\section*{Ion drift in a closed cell: which frame do the walls choose?}

\subsection*{Conventions}

A liquid of uniform composition carries a field $E$ along $x$. Species $i$ has charge number $z_i$ (with sign), concentration $c_i$ and drift velocity $v_i=u_iE$, so the electrophoretic mobility $u_i$ carries a sign too. The subscripts $+$, $-$ and $0$ denote cation, anion and neutral solvent. The laboratory frame is the one in which the cell walls rest.

Electroneutrality, $z_+c_++z_-c_-=0$, turns the current density into
\begin{equation}
i=F(z_+c_+u_++z_-c_-u_-)E=Fz_+c_+(u_+-u_-)E ,
\end{equation}
and hence
\begin{equation}
\kappa=Fz_+c_+\Delta,\qquad \Delta=u_+-u_- .
\label{kappa}
\end{equation}
The solvent-frame transference number is the share of this current carried by cations when velocities are counted from the solvent:
\begin{equation}
t_+^0=\frac{Fz_+c_+(u_+-u_0)}{\kappa}=\frac{u_+-u_0}{u_+-u_-}.
\label{t}
\end{equation}

\textbf{Predict.} Add one common velocity to all species. What happens to $\kappa$ and $t_+^0$?

\textbf{Answer.} Nothing, because both contain differences of mobilities. It follows that $\kappa$ and $t_+^0$ cannot fix the individual $u_i$ in the laboratory frame. One more condition is needed, and the next section chooses it badly.

\subsection*{An attempt that is wrong}

\textbf{Warning: the argument and the result of this section are wrong.}

Take pure EMIM BF$_4$ (1-ethyl-3-methylimidazolium tetrafluoroborate), with $z_\pm=\pm1$ and $c_+=c_-=c$. The ion masses are $m_+=111.17$ amu and $m_-=86.80$ amu. The attempt runs as follows.

\begin{quote}
The cell is at rest, so the centre of mass of the liquid is at rest:
\begin{equation}
m_+u_++m_-u_-=0 \qquad\mbox{(wrong)}.
\label{bad}
\end{equation}
Together with $u_+-u_-=\Delta$ this gives
\begin{equation}
\frac{u_+}{u_-}=-\frac{m_-}{m_+},\qquad
u_+=\frac{m_-}{m_++m_-}\,\Delta \qquad\mbox{(wrong)}.
\label{badresult}
\end{equation}
\end{quote}

For numbers, use a model of the liquid with assumed molar volumes $V_+=105$ and $V_-=50$ cm$^3$\,mol$^{-1}$ and an assumed conductivity of 1.5 S\,m$^{-1}$. The volumes fill the liquid, so $c=1/(V_++V_-)$. At a field of 100 V\,m$^{-1}$ the wrong result sends cations along the field at 106 nm\,s$^{-1}$ and anions against it at 135 nm\,s$^{-1}$.

\subsection*{The symptom}

Let the cell be closed by plane walls that no species can cross, and consider an instant while the walls are being charged. Treat the motion as one-dimensional. The liquid is incompressible in this sense: the $V_i$ are constants and
\begin{equation}
\sum_i c_iV_i=1
\label{fill}
\end{equation}
holds everywhere, charged layers at the walls included.

\textbf{Predict.} How much net volume of liquid crosses a fixed plane in the middle of the cell?

\textbf{Answer.} Multiply each continuity equation $\partial c_i/\partial t=-\partial(c_iv_i)/\partial x$ by $V_i$ and add. By (\ref{fill}) the left side vanishes:
\begin{equation}
\frac{\partial}{\partial x}\sum_i c_iV_iv_i=0 .
\end{equation}
The volume flux is the same at every $x$. It is zero at a wall, so it is zero in the middle.

Now put the wrong mobilities into the volume flux:
\begin{equation}
c\,(V_+u_++V_-u_-)E=\left(\frac{m_-}{m_++m_-}-\frac{V_-}{V_++V_-}\right)\Delta E .
\label{leak}
\end{equation}
In the model this is 27.9 nm\,s$^{-1}$ along the field. Liquid would pile up in one half of a cell that is already full. That is the symptom.

\subsection*{The faulty line}

\textbf{Predict.} Which line let this in: the current, the value of $\Delta$, or the condition (\ref{bad})?

\textbf{Answer.} The condition (\ref{bad}). Walls at rest can exert forces on the liquid, so their rest does not fix the liquid's momentum. What they do fix is the volume flux. When ions exchange places at equal volume but unequal mass, the centre of mass of the liquid moves relative to the walls. The laboratory frame is therefore not in general the centre-of-mass frame.

\subsection*{The mended derivation}

Replace (\ref{bad}) by the condition just derived. Since $v_i=u_iE$,
\begin{equation}
\sum_i c_iV_iu_i=0 .
\label{closure}
\end{equation}

First keep a solvent. Write $\phi_i=c_iV_i$, so that $\phi_++\phi_-+\phi_0=1$. From (\ref{t}),
\begin{equation}
u_+=u_0+t_+^0\Delta,\qquad u_-=u_0-(1-t_+^0)\Delta .
\label{rel}
\end{equation}

\textbf{Predict.} Insert these into (\ref{closure}). What multiplies $u_0$?

\textbf{Answer.} The sum of the volume fractions, which is 1. Therefore
\begin{equation}
u_0=\left[(1-t_+^0)\phi_--t_+^0\phi_+\right]\Delta .
\label{u0}
\end{equation}
With $\Delta=\kappa/(Fz_+c_+)$, the pair $\kappa$, $t_+^0$ and the volume fractions now determine all three laboratory mobilities.

Next remove the solvent: $\phi_0\to0$ and $\phi_+\to1-\phi_-$. Equations (\ref{rel}) and (\ref{u0}) give
\begin{equation}
u_+=\left[(1-t_+^0)\phi_-+t_+^0\phi_-\right]\Delta=\phi_-\Delta,
\qquad u_-=-\phi_+\Delta .
\end{equation}
The transference number has cancelled. This is as it must be, for a liquid without a neutral species has no $u_0$, and (\ref{t}) then defines nothing.

For the pure 1:1 liquid, $\phi_\pm=cV_\pm$ and $\Delta=\kappa/(Fc)$, so
\begin{equation}
u_+=\frac{\kappa V_-}{F},\qquad u_-=-\frac{\kappa V_+}{F},\qquad
\frac{u_+}{u_-}=-\frac{V_-}{V_+} .
\label{final}
\end{equation}
The ratio of laboratory mobilities is set by the volumes; the masses do not enter.

\subsection*{The size of the error}

\textbf{Predict.} The model anion has more mass per volume than the model cation. Does the slip make the cation too fast or too slow?

\textbf{Answer.} Too fast. The model values at the same field are:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\
\hline
cation speed along the field (nm\,s$^{-1}$) & 106 & 77.7\\
anion speed against the field (nm\,s$^{-1}$) & 135 & 163\\
cation share of the current, $u_+/\Delta$ & 0.438 & 0.323\\
net volume flux (nm\,s$^{-1}$) & 27.9 & 0
\end{tabular}
\end{center}

The slip overstates the cation mobility by 35.9\,\% and understates the magnitude of the anion mobility by 17.1\,\%. Both velocities are shifted by the same amount, 27.9 nm\,s$^{-1}$, which equals the false volume flux (\ref{leak}). The difference $u_+-u_-$ is untouched, so a check of the conductivity would not reveal the mistake.

The mended mobilities also show how the centre of mass moves:
\begin{equation}
\frac{m_+u_++m_-u_-}{m_++m_-}\,E=
\left(\frac{V_-}{V_++V_-}-\frac{m_-}{m_++m_-}\right)\Delta E .
\label{com}
\end{equation}
In the model it drifts against the field at 27.9 nm\,s$^{-1}$, carried by the ion with more mass per volume.

\textbf{Last question.} For which pure 1:1 liquid would the slip do no harm?

\textbf{Answer.} Set the bracket in (\ref{com}) to zero. This gives $m_+/V_+=m_-/V_-$: the two ions must have equal mass per volume. Then the centre of mass rests in the laboratory frame, and the two conditions (\ref{bad}) and (\ref{closure}) coincide.

The plot below shows the cation share of the current, $u_+/\Delta$, under both conditions as the anion volume $V_-$ is varied, with $V_+=105$ cm$^3$\,mol$^{-1}$ and the two ion masses held fixed. The wrong share ignores the volumes and stays level, while the mended share rises with $V_-$. They meet only at $V_-=82.0$ cm$^3$\,mol$^{-1}$, where the ions have equal mass per volume; for smaller anions, as in the model, the slip makes the cation too fast, and for larger ones too slow.

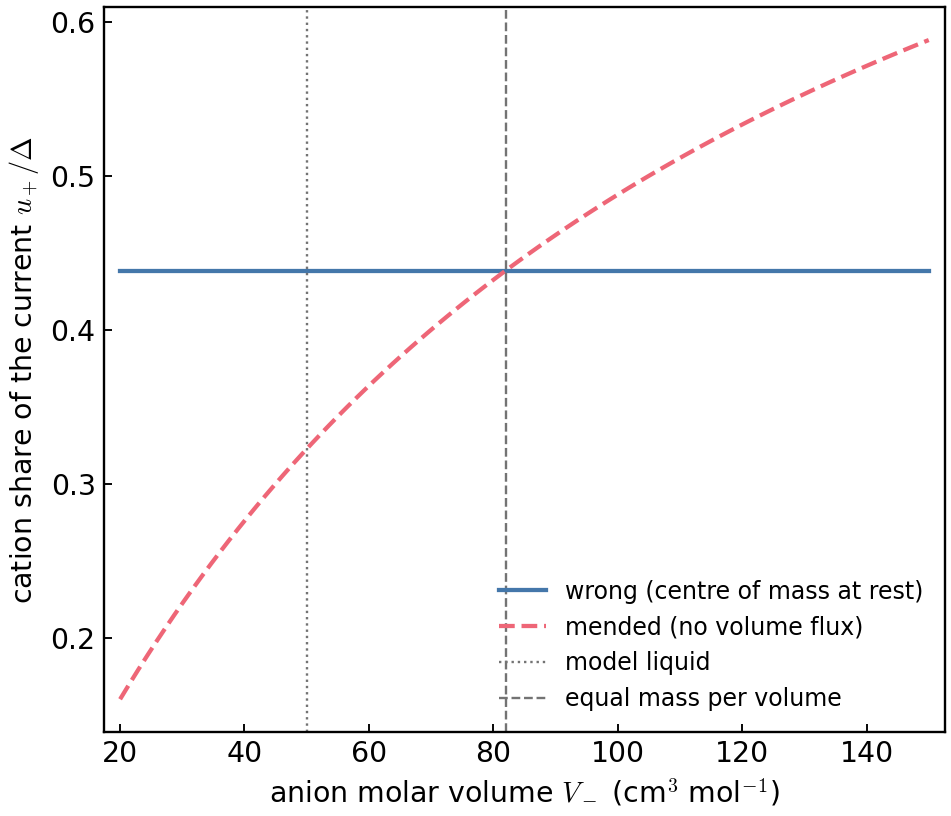

